# Step statistics above a detection threshold

## Premises

In time-dependent defect spectroscopy a transistor is stressed, and its threshold voltage is recorded while it recovers. Each defect that was charged by the stress and emits within the recorded window contributes one step. Step heights $s$ are taken as magnitudes, and a defect is counted once however often the cycle is repeated. Four premises define the model.

1. The number $J$ of such defects in a device is Poisson distributed with mean $N$. Different devices are independent and share the same parameters.
2. The heights are independent of one another and of $J$, with density $e^{-s/h}/h$ for $s>0$. The steps add.
3. The steps are resolved individually, and no spurious step is recorded.
4. A step is recorded with its true height if $s\ge d$ and is missed otherwise. The detection limit $d$ is known.

The reduced threshold is $x=d/h$.

## Statement

**Visible steps.** The number of visible steps in a device is Poisson distributed. Its mean $n$ and the mean visible height $m$ are

$$n=Ne^{-x},\qquad m=d+h. \tag{1}$$

The number of hidden steps is an independent Poisson variable of mean $N-n$.

**Inversion.** The visible steps determine the mean height and the mean total number:

$$h=m-d,\qquad N=n\exp\frac{d}{m-d}. \tag{2}$$

**Precision.** Let $M$ devices be pooled, so that $\mu=MNe^{-x}$ visible steps are expected. For $\mu\to\infty$ at fixed $x$, the logarithms of the estimates $\hat h$ and $\hat N$ formed from (2) become normally distributed about the true values, with variances

$$v_h=\frac1\mu,\qquad v_N=\frac{1+x^2}{\mu}=\frac{(1+x^2)e^x}{MN}. \tag{3}$$

**Crossovers.** The regimes are separated by the following values of $x$.

| $x$ | Property |
|---|---|
| 0.544 | $v_N$ is least as a function of gate area |
| $\ln 2$ = 0.693 | half of the defects are visible |
| 1 | counting and extrapolation contribute equally to $v_N$; $n$ is greatest as a function of gate area |
| 1.68 | half of the mean threshold shift is visible |
| 2.67 | half of the variance of the shift is visible |
| $\ln N$, for $N>1$ | one step per device is visible on average |

## Dimensional analysis

The premises contain two voltages, $d$ and $h$, and one pure number, $N$. Every dimensionless statistic of a device is therefore a function of $x$ and $N$, and every voltage is $h$ times such a function. A sum of independent Poisson variables is again a Poisson variable, so pooling replaces $N$ by $MN$.

Let the gate have area $A$ and a dielectric of thickness $t$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. An elementary charge $q$ spread uniformly over the channel interface shifts the threshold by $qt/(\varepsilon A)$. Define $\eta$ as the ratio of $h$ to this voltage, and $\rho$ as the areal density of contributing defects. Then

$$h=\frac{\eta qt}{\varepsilon A},\qquad N=\rho A,\qquad x=\frac{A}{A_*},\qquad A_*=\frac{\eta qt}{\varepsilon d}. \tag{4}$$

At fixed $\eta$ and $\varepsilon$, doubling the detection limit, doubling the area and halving the thickness thus have the same effect on $x$.

## Proof of the counting law

A step is visible with probability

$$p=\int_d^\infty \frac{e^{-s/h}}{h}\,ds=e^{-x}.$$

Let $J_v$ and $J_h$ be the visible and hidden counts. At given $J$ each step falls into one class independently of the others, so the joint generating function is

$$\langle a^{J_v}b^{J_h}\rangle=\sum_{J=0}^\infty \frac{e^{-N}N^J}{J!}\,[pa+(1-p)b]^J=e^{Np(a-1)}\,e^{N(1-p)(b-1)}.$$

This is a product of two Poisson generating functions. The counts are therefore independent, with means $Np$ and $N(1-p)$.

The density of a visible height is the original density divided by $p$:

$$\frac{e^{-s/h}}{hp}=\frac{e^{-(s-d)/h}}{h},\qquad s\ge d.$$

The excess $s-d$ is again exponential with mean $h$. This proves (1), and solving (1) for $h$ and $N$ gives (2).

Because the two counts are independent, (2) yields the ensemble mean $N$ and leaves the total of an individual device random: that total is $J_v$ plus a Poisson number of mean $N-n$. A further population of steps lying wholly below $d$ would leave the visible record unchanged. The value of $N$ in (2) therefore rests on premise 2 holding down to zero height.

## Low and high thresholds

Let $\Delta$ be the sum of the visible heights in one device. Averaging over the Poisson count gives, for $\theta<1/h$,

$$\ln\langle e^{\theta\Delta}\rangle=N\int_d^\infty\left(e^{\theta s}-1\right)\frac{e^{-s/h}}{h}\,ds.$$

Expansion in $\theta$ gives the cumulants $\kappa_k=N\,k!\,h^kf_k(x)$ for $k\ge1$, where

$$f_k(x)=\frac1{k!}\int_x^\infty u^ke^{-u}\,du=e^{-x}\sum_{j=0}^k\frac{x^j}{j!}. \tag{5}$$

Since $f_k(0)=1$, the functions $f_0$, $f_1$ and $f_2$ are the visible fractions of the mean count $N$, the mean shift $Nh$ and the shift variance $2Nh^2$.

**Small $x$.** The hidden fraction is the same integral taken from 0 to $x$. Expanding $e^{-u}$ in it gives

$$1-f_k=\frac{x^{k+1}}{(k+1)!}\left[1-\frac{k+1}{k+2}\,x+O(x^2)\right].$$

The count loses $x$, the mean shift $x^2/2$ and the variance $x^3/6$ to leading order. Reading $n$ as $N$ and $m$ as $h$ makes the relative errors $-x$ and $+x$ at first order, and these cancel in the product $nm=Nhf_1$.

**Large $x$.** The two highest powers in (5) give

$$f_k=\frac{x^ke^{-x}}{k!}\left[1+\frac kx+O(x^{-2})\right].$$

Each $f_k$ falls monotonically from 1 to 0, so $f_k=1/2$ has one root. The roots for $k=0,1,2$ are the three half-points in the table of crossovers.

The visible fractions $f_0$, $f_1$ and $f_2$ from (5) are plotted against $x$, the only parameter on which they depend. The count falls linearly from the start, whereas the mean shift and its variance begin flat, because the smallest steps are lost first and contribute little to either. The curves therefore cross one half in succession, at $x$ = 0.693, 1.68 and 2.67.

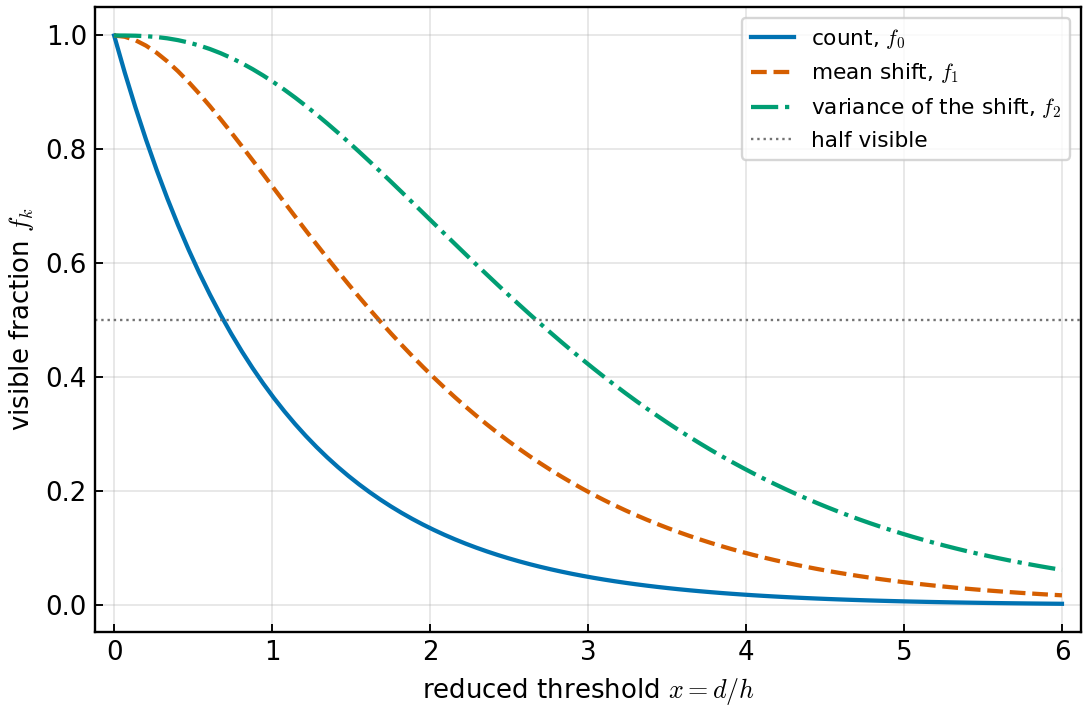

**Error in the threshold.** If the value of $d$ inserted in (2) is off by $\delta d$, differentiation at fixed $n$ and $m$ gives

$$\delta\ln h=-x\,\frac{\delta d}{d},\qquad \delta\ln N=x(1+x)\,\frac{\delta d}{d}.$$

The relative error passed on to $N$ is reduced by the factor $x$ at small $x$ and amplified by $x^2$ at large $x$.

## Few and many defects

A device shows no step with probability

$$P_0=e^{-n}=\exp\left[-e^{-(x-\ln N)}\right].$$

For $N>1$ the crossover $n=1$ lies at $d=h\ln N$. Multiplying $N$ by a factor $\lambda$ raises this threshold by $h\ln\lambda$.

For $n\ll1$ the fraction of devices with a visible step is $1-e^{-n}=n-n^2/2+O(n^3)$. Among these, the fraction with more than one step is

$$1-\frac{n}{e^n-1}=\frac n2-\frac{n^2}{12}+O(n^4).$$

For $n\gg1$ the fraction of empty devices falls exponentially, while the relative variance of the visible shift falls as $1/n$. Indeed (5) gives, for any $n$,

$$\frac{\kappa_2}{\kappa_1^2}=\frac1n\left[1+\frac1{(1+x)^2}\right].$$

The bracket is $2-2x+O(x^2)$ at small $x$, where count and heights scatter in equal parts. It is $1+x^{-2}+O(x^{-3})$ at large $x$, where the visible heights have a spread $h$ small against their mean $d+h$.

## Small and large samples

Suppose that $M$ devices show $K\ge1$ visible steps in all, with summed height $S$. Multiplying the Poisson probability of $K$ by the densities of the heights gives the log-likelihood

$$\ell=K\ln\frac{MN}{h}-\frac Sh-MNe^{-d/h}-\ln K!.$$

The condition $\partial\ell/\partial N=0$ gives $MNe^{-d/h}=K$. With this, $\partial\ell/\partial h=0$ becomes $S-Kd=Kh$. The maximum-likelihood estimates are therefore (2) with sample averages inserted:

$$\hat h=\frac SK-d,\qquad \hat N=\frac KM\,e^{d/\hat h}. \tag{6}$$

At given $K$, the variable $G=K\hat h/h$ is a sum of $K$ unit exponentials and has density $G^{K-1}e^{-G}/(K-1)!$. Hence $\hat h$ has mean $h$ and variance $h^2/K$. Its mean does not depend on $K$, so it is uncorrelated with $K$.

**Large samples.** For $\mu\to\infty$ the central limit theorem makes $K$ and $\hat h$ jointly normal, each with relative variance $1/\mu$. Linearising (6) gives

$$\ln\frac{\hat N}{N}\simeq\frac{K-\mu}{\mu}-x\,\frac{\hat h-h}{h}.$$

The first term is the counting error, of variance $1/\mu$. The second is the error of extrapolating below $d$, of variance $x^2/\mu$. Their sum proves (3), and they are equal at $x=1$.

**Finite samples.** The exponent in (6) is $d/\hat h=Kx/G$. Integrating $1/G$ and $1/G^2$ over the density of $G$ gives, for $K\ge3$,

$$\left\langle\frac d{\hat h}\right\rangle=x+\frac{x}{K-1},\qquad \operatorname{Var}\frac d{\hat h}=\frac{x^2K^2}{(K-1)^2(K-2)}=\frac{x^2}{K}\left[1+\frac4K+O(K^{-2})\right].$$

The ratio of bias to standard deviation is $\sqrt{K-2}/K$, which vanishes for large $K$. The mean of $\hat N$ itself is infinite for $d>0$, because $e^{Kx/G}$ outgrows every power of $1/G$ as $G\to0$. The precision in (3) is accordingly stated for the limiting distribution of the logarithm.

**Highest usable threshold.** At small $x$, (3) gives $MNv_N=1+x+3x^2/2+O(x^3)$. At large $x$ it grows as $x^2e^x(1+x^{-2})$. A target standard deviation $\delta$ in $\ln\hat N$ is met up to the root $x_\delta$ of

$$x_\delta+\ln(1+x_\delta^2)=\Lambda,\qquad \Lambda=\ln(MN\delta^2), \tag{7}$$

which is positive if $MN\delta^2>1$. For large $\Lambda$, iteration from $x_\delta=\Lambda$ gives

$$x_\delta=\Lambda-2\ln\Lambda+\frac{4\ln\Lambda}{\Lambda}+\dots$$

The usable threshold thus grows logarithmically with the number of devices.

## Small and large gates

Let $A$ vary while $\rho$, $\eta$, $t$, $\varepsilon$, $d$ and $M$ stay fixed. By (4), the mean total shift $Nh=\rho\eta qt/\varepsilon$ is independent of area, and

$$n=\rho A_*\,xe^{-x},\qquad v_N=\frac{1}{M\rho A_*}\,\frac{(1+x^2)e^x}{x}.$$

For $A\ll A_*$ the visible count is $\rho A(1-A/A_*+\dots)$ and is limited by the supply of defects. For $A\gg A_*$ it falls as $Ae^{-A/A_*}$, because the steps shrink below the threshold. Its maximum, $\rho A_*/e$, lies at $A=A_*$, where $v_h$ is consequently least.

The variance $v_N$ diverges as $(1+x+\dots)/x$ for small gates and as $xe^x$ for large ones. Its logarithmic derivative is $2x/(1+x^2)+1-1/x$, which vanishes when

$$x^3+x^2+x-1=0.$$

The cubic increases for $x>0$ and has the single positive root $x$ = 0.544. The best area for measuring $\rho$ is this fraction of the best area for measuring $h$.

## Weak and strong reading noise

Replace premise 4 by the following: each height is read as $y=s+\sigma\xi$, with independent standard normal errors $\xi$, and is recorded if $y\ge d$. This adds the group $r=\sigma/h$. Completing the square in the convolution gives the density of readings

$$g(y)=\frac1h\exp\left(\frac{r^2}{2}-\frac yh\right)\Phi\!\left(\frac y\sigma-r\right),$$

where $\Phi$ is the standard normal distribution function. For $y\ge d$ the last factor lies between $\Phi(z)$ and 1, with $z=x/r-r$.

**Small $r$.** At fixed $x>0$ the bound $1-\Phi(z)$ vanishes faster than any power of $r$. Up to terms of that kind, the recorded density is the noiseless one multiplied by $e^{r^2/2}$. Equation (2) then returns $h$ unchanged and returns $N$ too large by the factor $e^{r^2/2}=1+r^2/2+\dots$

**Large $r$.** Expanding the probability of detection $\Phi[(s-d)/\sigma]$ about zero argument and averaging over $s$ gives

$$\frac nN=\frac12+\frac{1-x}{\sqrt{2\pi}\,r}+O(r^{-3}),$$

so the exponential dependence on $x$ in (1) is lost. The crossover is $z=0$, or $\sigma=\sqrt{dh}$. There the density at the threshold is half the value given by the exponential factor of $g$.

## Numbers for a SiON pMOS transistor

Take a gate of 100 nm by 150 nm. The model dielectric has an assumed thickness of 2.5 nm and an assumed relative permittivity of 5. Also assumed are $\eta$ = 2, a defect density of 10¹¹ cm⁻² and a detection limit of 1 mV. All the results below belong to this model.

Equation (4) gives $h$ = 1.21 mV, $N$ = 15 and $x$ = 0.829. A device shows on average 6.55 steps of mean height 2.21 mV and hides 8.45. The visible fractions are 43.7 % of the count, 79.8 % of the mean shift of 18.1 mV, and 94.8 % of the variance. Fewer than half of the defects thus carry more than half of the shift.

The half-points of count, shift and variance lie at $d$ = 0.836, 2.02 and 3.23 mV. The crossover $n=1$ lies at 3.27 mV. The table varies the detection limit, with $\sqrt{v_N}$ from (3) for 50 devices.

| $d$ (mV) | $x$ | $n$ | $m$ (mV) | $f_1$ | $P_0$ | $\sqrt{v_N}$ |
|---|---|---|---|---|---|---|
| 0.25 | 0.207 | 12.2 | 1.46 | 0.981 | 5.07 × 10⁻⁶ | 0.0414 |
| 1 | 0.829 | 6.55 | 2.21 | 0.798 | 0.00143 | 0.0718 |
| 2 | 1.66 | 2.86 | 3.21 | 0.506 | 0.0574 | 0.162 |
| 4 | 3.32 | 0.545 | 5.21 | 0.157 | 0.580 | 0.664 |

By (7), this sample meets a target $\delta$ = 0.1 up to $d$ = 1.40 mV.

At the detection limit of 1 mV, the best area for measuring $h$ is $A_*$ = 1.81 × 10⁴ nm², and the best for measuring $\rho$ is 9840 nm². The gate area of 15000 nm² lies between them.

An assumed reading noise of 0.2 mV lies below the crossover $\sqrt{dh}$ = 1.10 mV and gives $1-\Phi(z)$ = 6.7 × 10⁻⁷. It raises the inferred $N$ by 1.4 %, less than the statistical error of 7.2 %.

As an example of the inversion, suppose that the 50 devices show 330 steps above 1 mV, with an average height of 2.2 mV. Equation (6) gives $\hat h$ = 1.20 mV and $\hat N$ = 15.2, against 6.60 steps seen per device. With these estimates inserted, (3) gives standard deviations of 0.055 in $\ln\hat h$ and 0.072 in $\ln\hat N$.